DIAMOND TO FCC, AND THE LOGARITHMIC FCC BAND EDGE

Conventions. a is the cubic lattice constant. Both lattices are infinite and carry one orthonormal s orbital per site, with site energy zero unless stated. In diamond, H connects nearest neighbours with a real matrix element t > 0. On fcc, the adjacency operator A sums a wave function over the 12 nearest neighbours; its eigenvalue is ε. Densities of states ρ are per site and per spin, each with integral 1. Angles: x = k_x a/2, y = k_y a/2, z = k_z a/2.

PROBLEM 1. Square of the diamond Hamiltonian
Show that E²/t² = 4 + ε, and find the range of ε.

Solution.
The bonds from sublattice 1 to sublattice 2 are
d₁ = (a/4)(1, 1, 1), d₂ = (a/4)(1, −1, −1), d₃ = (a/4)(−1, 1, −1), d₄ = (a/4)(−1, −1, 1).

With f(k) = Σⱼ exp(i k·dⱼ), the Bloch Hamiltonian has zero diagonal and off-diagonal elements t f and t f*. Hence E = ±t|f|, and

E²/t² = |f|² = Σᵢⱼ exp[i k·(dᵢ − dⱼ)].

The four terms i = j give 4. For i ≠ j, the differences dᵢ − dⱼ are the 12 vectors (a/2)(0, ±1, ±1) and their permutations, each occurring once. These are the fcc nearest-neighbour vectors, so the remaining terms are the eigenvalue of A:

ε = 4(cos x cos y + cos y cos z + cos z cos x),
E²/t² = 4 + ε.

Range: 0 ≤ |f|² ≤ 16 gives −4 ≤ ε ≤ 12. The upper end is reached at k = 0, the lower end at (x, y, z) = (0, π, 0). Since ε is continuous in k, it fills [−4, 12].

PROBLEM 2. Map of the densities
Express ρ_diamond through ρ_fcc.

Solution.
Diamond has two sites per primitive cell and two levels ±t√(4 + ε) per k. Per site, each sign therefore carries weight 1/2. For E > 0:

ρ_diamond(E) = (1/2) ρ_fcc(ε) |dε/dE|, with ε = E²/t² − 4 and dε/dE = 2E/t².

The negative branch gives the mirror image. Thus

t ρ_diamond(E) = (|E|/t) ρ_fcc(E²/t² − 4).

Consequence: the centre of the diamond band, E = 0, is the image of the lower fcc edge, ε = −4. The behaviour of ρ_fcc at that edge is now needed.

PROBLEM 3. Where the fcc minimum lies
Find all k with ε = −4.

Solution.
Put X = cos x, Y = cos y, Z = cos z. The condition is Q = 1 + XY + YZ + ZX = 0, where Q ≥ 0 by Problem 1. So each zero is a minimum of Q on the cube [−1, 1]³.

Case 1: one cosine, say Z, lies strictly between −1 and 1. Q is linear in Z, so its slope X + Y must vanish. Then Q = 1 − X² = 0, so X = ±1 and Y = −X.
Case 2: all three cosines are ±1. If they are equal, Q = 4. If they are not, Q = 0.

In both cases two cosines are +1 and −1, and the third is free. The minimum is a set of lines. One of them is x = 0, y = π, z free. It runs from X at z = 0, k = (2π/a)(0, 1, 0), through W at z = π/2, k = (2π/a)(0, 1, 1/2), to a further X point at z = π.

Counting: let each angle run over an interval of length 2π. This cube covers the Brillouin zone twice, since a shift of all three angles by π is a reciprocal lattice vector. Averages over the cube equal averages over the zone. The cube holds 6 lines: 3 choices of the free angle times 2 orders of +1 and −1. It holds 6 X points: all angles 0 or π, not all equal. Each X point lies on 2 lines, and each line passes 2 X points, which cut it into 2 segments.

PROBLEM 4. Masses across the line
Expand ε about the line and find the density of states from a segment that stays away from X.

Solution.
Set x = u, y = π + v, z = w, and s = ε + 4. Then

s = 4[(1 − cos u)(1 − cos w) + (1 − cos v)(cos u + cos w)].   (form 1)

To second order in u and v, at fixed w:

s = 2(1 − cos w) u² + 2(1 + cos w) v².

The inverse transverse masses are proportional to 1 − cos w and 1 + cos w. They are equal at W. At the X point w = 0 the mass along u diverges; at the X point w = π the mass along v diverges.

At fixed w, the region below s is an ellipse of area πs/(2|sin w|). Its derivative with respect to s is π/(2|sin w|), independent of s. Cut each segment at a small distance L from its X points. One segment then gives

∫ from L to π − L of π dw/(2 sin w) = π ln cot(L/2) → π ln(2/L) for small L.

This grows without bound as L → 0. The region at X must be treated separately.

PROBLEM 5. The crossing at X and the total
Find ρ_fcc(−4 + s) for s → 0, including the constant beside the logarithm.

Solution.
For small u, v, w, form 1 becomes

s = u²w² + 4v².

Two minimum lines cross here: u = v = 0 and w = v = 0. Take the box |u| < L, |w| < L with √s < L².

At fixed p = |uw| < √s, the allowed interval of v has length √(s − p²), with s-derivative 1/[2√(s − p²)]. In one quadrant, at fixed p, the measure du dw becomes dp du/u with p/L < u < L, which gives ln(L²/p) dp. Four quadrants together:

2 ∫ from 0 to √s of ln(L²/p) dp/√(s − p²).

Substitute p = √s sin θ and use ∫ from 0 to π/2 of ln sin θ dθ = −(π/2) ln 2:

one crossing gives π ln(2L²/√s).

Corrections to the local form are relative factors 1 + O(u² + w² + v²). Under the weight du/u at fixed p, the part u² + w² integrates to O(L²), without a logarithm of s. The part v² is O(s). Both vanish if s → 0 first and L → 0 afterwards.

Add 12 segments and 6 crossings:

12π ln(2/L) + 6π ln(2L²/√s) = 6π ln(8/√s).

L has cancelled. Division by the cube volume (2π)³ gives

ρ_fcc(−4 + s) = (3/(4π²)) ln(8/√s) + terms that vanish as s → 0.

In terms of ε, the coefficient of ln[1/(ε + 4)] is 3/(8π²).

Check by an independent average. The mean of exp(−βs) over the zone, at β = 40, is 0.008012 by a sum over a uniform grid in k. The logarithmic law gives 0.008003.

PROBLEM 6. Back to diamond
Find ρ_diamond near E = 0.

Solution.
Insert s = E²/t² into Problem 5 and apply Problem 2:

t ρ_diamond(E) = (3/(4π²)) (|E|/t) ln(8t/|E|) to leading order for |E| ≪ t.

The factor |E| from the map outweighs the logarithm, so the density vanishes at E = 0. Its slope for E > 0 is proportional to ln(8t/E) − 1, which diverges as E → 0. The fcc edge singularity thus survives in diamond as a logarithmically steep dip.

t ρ_diamond is plotted against |E|/t for the inner part of the band, with site energy zero, both in the leading form and in full, by integration of the exact ε(k) over the zone. The two curves run together into the dip at E = 0, and the leading form falls below the full density towards the right-hand end.

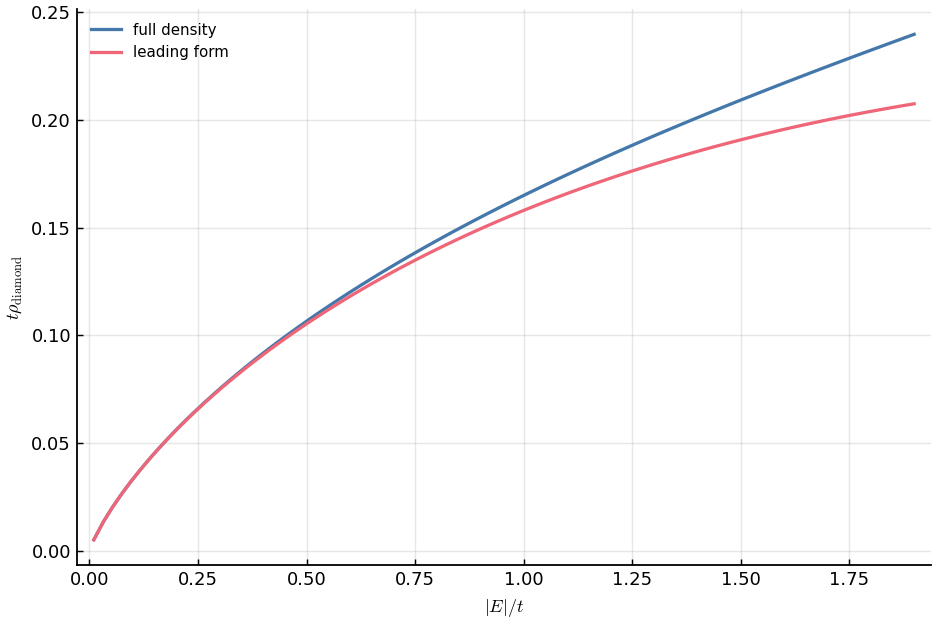

Number: at |E|/t = 0.1 the leading form gives t ρ_diamond = 0.0333.

PROBLEM 7. Band top of a model fcc wiring metal
Take a wiring metal modelled as an fcc crystal with one s orbital per atom. The matrix element between nearest neighbours is −τ, with an assumed τ = 0.5 eV. Find
(a) which band edge carries the logarithm,
(b) the density of states, both spins counted, at depths D = 20 meV and 2 meV below the band top,
(c) the number of empty states per atom at zero temperature when the Fermi level lies 20 meV below the top.

Solution.
(a) With site energy E₀ the band is E = E₀ − τε. The minus sign turns the band over: ε = 12 is the bottom, E₀ − 12τ, and ε = −4 is the top, E₀ + 4τ. The logarithm sits at the top, and the states there lie on the X–W lines. The width is 16τ = 8.00 eV.

(b) At depth D below the top, s = D/τ. Two spins and the change of variable give a factor 2/τ:

g(D) = (3/(2π²τ)) ln[8√(τ/D)] to leading order for D ≪ τ.

g = 1.12 states per eV and atom at D = 20 meV,
g = 1.47 states per eV and atom at D = 2 meV.

The difference is (3/(4π²τ)) ln(D₁/D₂), with D₁ the larger depth and D₂ the smaller. Each equal ratio of depths adds the same amount, and g grows without bound towards the top.

(c) Integrate g from the top down to D:

n(D) = (3/(2π²)) (D/τ) {ln[8√(τ/D)] + 1/2}.

For D = 20 meV this is n = 0.0255 empty states per atom.

The mean density over the empty interval is n/D = 1.27 per eV and atom. It exceeds g(D) by 3/(4π²τ), whatever the depth within the leading form. The singularity is therefore integrable: the density diverges at the top, while the number of states between the top and depth D goes to zero with D.

These values belong to the one-orbital model with the assumed τ.